## Peroxide dependence of the corrosion current and mixed potential of copper

Copper in a polishing slurry dissolves anodically while hydrogen peroxide is reduced on the same surface. Let $E$ be the electrode potential against a fixed reference, and let both partial current densities be positive magnitudes per unit of total copper area:

$$
i_{\mathrm{an}}(E)=i_a\,e^{E/b_a},\qquad i_{\mathrm{cat}}(E)=k\,c\,e^{-E/b_c}.
$$

Here $c$ is the peroxide concentration at the surface, and $i_a$, $k$, $c$, $b_a$ and $b_c$ are positive. The constants $b_a$ and $b_c$ are potentials per factor $e$ in current; the corresponding Tafel slopes per decade are $b_a\ln 10$ and $b_c\ln 10$.

A partial benzotriazole layer enters through the anodic prefactor. The layer covers a fraction $\theta<1$ of the surface and blocks dissolution there, so that

$$
i_a=(1-\theta)\,i_0 ,
$$

where $i_0$ is the prefactor of the bare surface. The model leaves $k$, $b_a$ and $b_c$ unchanged by the layer.

With no external current, the mixed potential $E_m$ is the potential at which the two partial currents are equal. Their common value is the corrosion current density $i_{\mathrm{corr}}$. Define

$$
w_a=\frac{b_a}{b_a+b_c},\qquad w_c=\frac{b_c}{b_a+b_c},\qquad B=\frac{b_ab_c}{b_a+b_c},
$$

so that $w_a+w_c=1$. The result to be derived is

$$
i_{\mathrm{corr}}=i_a^{\,w_a}(kc)^{w_c},\qquad \frac{dE_m}{d\ln c}=B .
$$

The derivative with respect to $\ln c$ means the derivative with respect to $\ln(c/c^\circ)$ for any fixed concentration $c^\circ$; its value does not depend on $c^\circ$.

### First derivation: solving the current balance

Set the partial currents equal:

$$
i_a e^{E_m/b_a}=kc\,e^{-E_m/b_c}.
$$

Divide by $i_a e^{-E_m/b_c}$ and take the logarithm:

$$
E_m\left(\frac1{b_a}+\frac1{b_c}\right)=\ln\frac{kc}{i_a}.
$$

The bracket equals $(b_a+b_c)/(b_ab_c)=1/B$. Hence

$$
E_m=B\ln\frac{kc}{i_a}.
$$

At fixed $i_a$ and $k$, differentiation gives $dE_m/d\ln c=B$.

To find the current, insert $E_m$ in the anodic law. Since $B/b_a=w_c$,

$$
i_{\mathrm{corr}}=i_a\exp\!\left(w_c\ln\frac{kc}{i_a}\right)
=i_a\left(\frac{kc}{i_a}\right)^{w_c}
=i_a^{\,1-w_c}(kc)^{w_c}.
$$

Because $1-w_c=w_a$, this is the stated power law.

### Second derivation: minimising a convex function

This route finds the current before the potential. Consider

$$
\Phi(E)=b_a\,i_{\mathrm{an}}(E)+b_c\,i_{\mathrm{cat}}(E).
$$

Its derivatives are

$$
\Phi'(E)=i_{\mathrm{an}}(E)-i_{\mathrm{cat}}(E),\qquad
\Phi''(E)=\frac{i_{\mathrm{an}}(E)}{b_a}+\frac{i_{\mathrm{cat}}(E)}{b_c}>0 .
$$

The function is strictly convex and grows without bound as $E\to\pm\infty$. It therefore has one minimum, and there $\Phi'=0$. The minimum lies at the mixed potential, where both partial currents equal $i_{\mathrm{corr}}$, so

$$
\Phi_{\min}=(b_a+b_c)\,i_{\mathrm{corr}} .
$$

The minimum value also follows from the weighted inequality of arithmetic and geometric means. For positive $x$ and $y$, and positive weights that sum to 1, it states that $w_ax+w_cy\ge x^{w_a}y^{w_c}$, with equality exactly when $x=y$. With the two partial currents as $x$ and $y$,

$$
\frac{\Phi(E)}{b_a+b_c}\ \ge\ i_{\mathrm{an}}(E)^{w_a}\,i_{\mathrm{cat}}(E)^{w_c}.
$$

The right-hand side is

$$
i_a^{\,w_a}(kc)^{w_c}\exp\!\left[E\left(\frac{w_a}{b_a}-\frac{w_c}{b_c}\right)\right].
$$

Both $w_a/b_a$ and $w_c/b_c$ equal $1/(b_a+b_c)$, so the exponent vanishes. The lower bound is the same at every potential:

$$
\frac{\Phi(E)}{b_a+b_c}\ge i_a^{\,w_a}(kc)^{w_c}.
$$

At the minimum the partial currents are equal, so the bound is attained. Comparison with $\Phi_{\min}$ gives

$$
i_{\mathrm{corr}}=i_a^{\,w_a}(kc)^{w_c}.
$$

The potential now follows from the anodic law, $E_m=b_a\ln(i_{\mathrm{corr}}/i_a)$. At fixed $i_a$,

$$
\frac{dE_m}{d\ln c}=b_a\frac{d\ln i_{\mathrm{corr}}}{d\ln c}=b_aw_c=B .
$$

### Effect of the benzotriazole layer

Insert $i_a=(1-\theta)i_0$ in the results. Relative to the bare surface at the same $c$,

$$
\frac{i_{\mathrm{corr}}(\theta)}{i_{\mathrm{corr}}(0)}=(1-\theta)^{w_a},\qquad
E_m(\theta)-E_m(0)=-B\ln(1-\theta).
$$

For $0<\theta<1$ the layer lowers the corrosion current and raises the mixed potential. Added peroxide raises both. A rise in potential therefore does not by itself fix the direction in which the corrosion current has changed.

For a numerical model, take the assumed values $b_a=$ 25 mV, $b_c=$ 75 mV, $i_0=$ 0.1 A/m² and $k=$ 0.004 A m/mol, and an assumed covered fraction $\theta=$ 0.9. The exponents are $w_a=$ 0.250 and $w_c=$ 0.750, and $B=$ 18.75 mV. Potentials in the table refer to the zero of $E$ for which these prefactors are defined.

| Surface | $c$ (mol/m³) | $E_m$ (mV) | $i_{\mathrm{corr}}$ (A/m²) |
|---|---:|---:|---:|
| bare | 100 | 26.0 | 0.283 |
| bare | 200 | 39.0 | 0.476 |
| partly covered | 100 | 69.2 | 0.159 |
| partly covered | 200 | 82.2 | 0.267 |

The step in concentration multiplies the corrosion current by 1.68 on either surface and raises the mixed potential by 13.0 mV. The layer multiplies the current by 0.562 at either concentration and raises the potential by 43.2 mV. The covered fraction reduces the anodic prefactor by a larger factor than it reduces the corrosion current, because the higher mixed potential speeds dissolution on the uncovered part. These numbers belong to the model with its assumed parameters.

Bare and partly covered copper are compared at peroxide concentrations of 100 and 200 mol/m³ by plotting the partial current densities against potential, with $b_a=$ 25 mV, $b_c=$ 75 mV, $i_0=$ 0.1 A/m² and $k=$ 0.004 A m/mol held fixed and $\theta=$ 0.9 on the covered surface. Each crossing of an anodic and a cathodic line gives $E_m$ and $i_{\mathrm{corr}}$ for one row of the table. The layer shifts the crossing down along a cathodic line and added peroxide shifts it up along an anodic line, both towards higher potential.

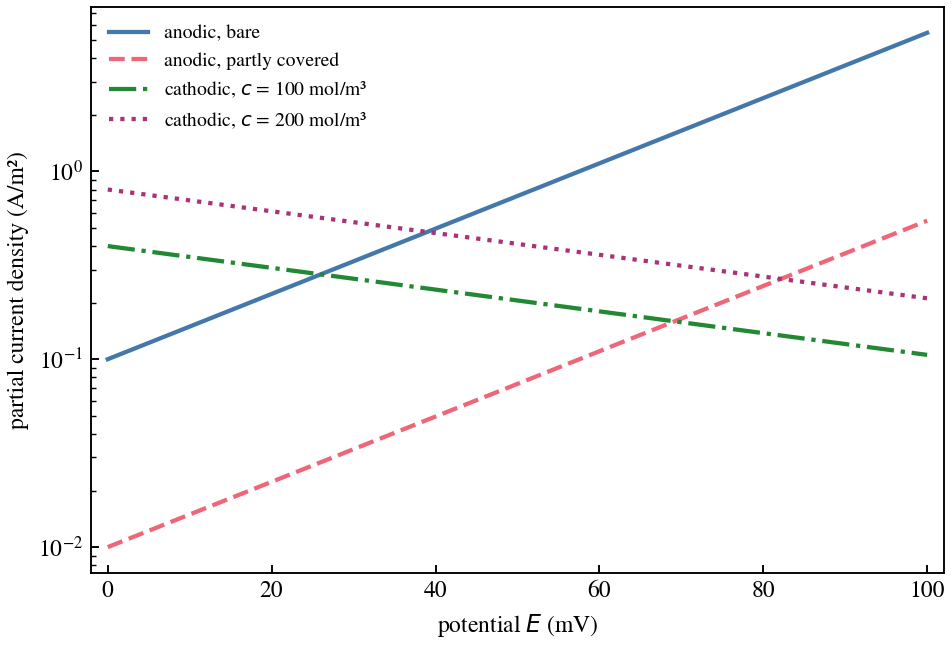

### What each route assumes

Both routes rest on the same physical premises:

1. The copper has one potential and carries no external current.
2. Dissolution and peroxide reduction are the two reactions, each with a single exponential law; their reverse reactions are left out.
3. Peroxide reduction is first order in the surface concentration $c$.
4. The quantities $i_0$, $\theta$, $k$, $b_a$ and $b_c$ do not change with $c$.

**The first route** uses premise 1 as an equation for $E_m$. Premise 2 makes the logarithm of that equation linear in $E_m$, which permits the explicit solution. Positive prefactors make the logarithm real.

**The second route** uses premise 1 as the condition for a minimum of $\Phi$. Positive prefactors and positive $b_a$ and $b_c$ give convexity and allow the inequality of means. Premise 2 makes the potential cancel from the weighted product. That cancellation does not need the external current to be zero: with an external current flowing, the partial currents at any $E$ still satisfy

$$
i_{\mathrm{an}}(E)^{w_a}\,i_{\mathrm{cat}}(E)^{w_c}=i_a^{\,w_a}(kc)^{w_c},
$$

although they are then unequal.

Premise 4 fixes the exponent in both routes. If the covered fraction depends on peroxide concentration while the other parameters stay constant, write $f(c)=1-\theta(c)$. The formulas for $i_{\mathrm{corr}}$ and $E_m$ still hold at each $c$, and their logarithmic derivatives become

$$
\frac{d\ln i_{\mathrm{corr}}}{d\ln c}=w_c+w_a\frac{d\ln f}{d\ln c},\qquad
\frac{dE_m}{d\ln c}=B\left(1-\frac{d\ln f}{d\ln c}\right).
$$

If peroxide increases the coverage, $d\ln f/d\ln c$ is negative: the logarithmic slope of the corrosion current is then smaller than $w_c$, and the mixed potential rises by more than $B$ per unit of $\ln c$. With constant coverage the extra terms vanish and the original power law returns.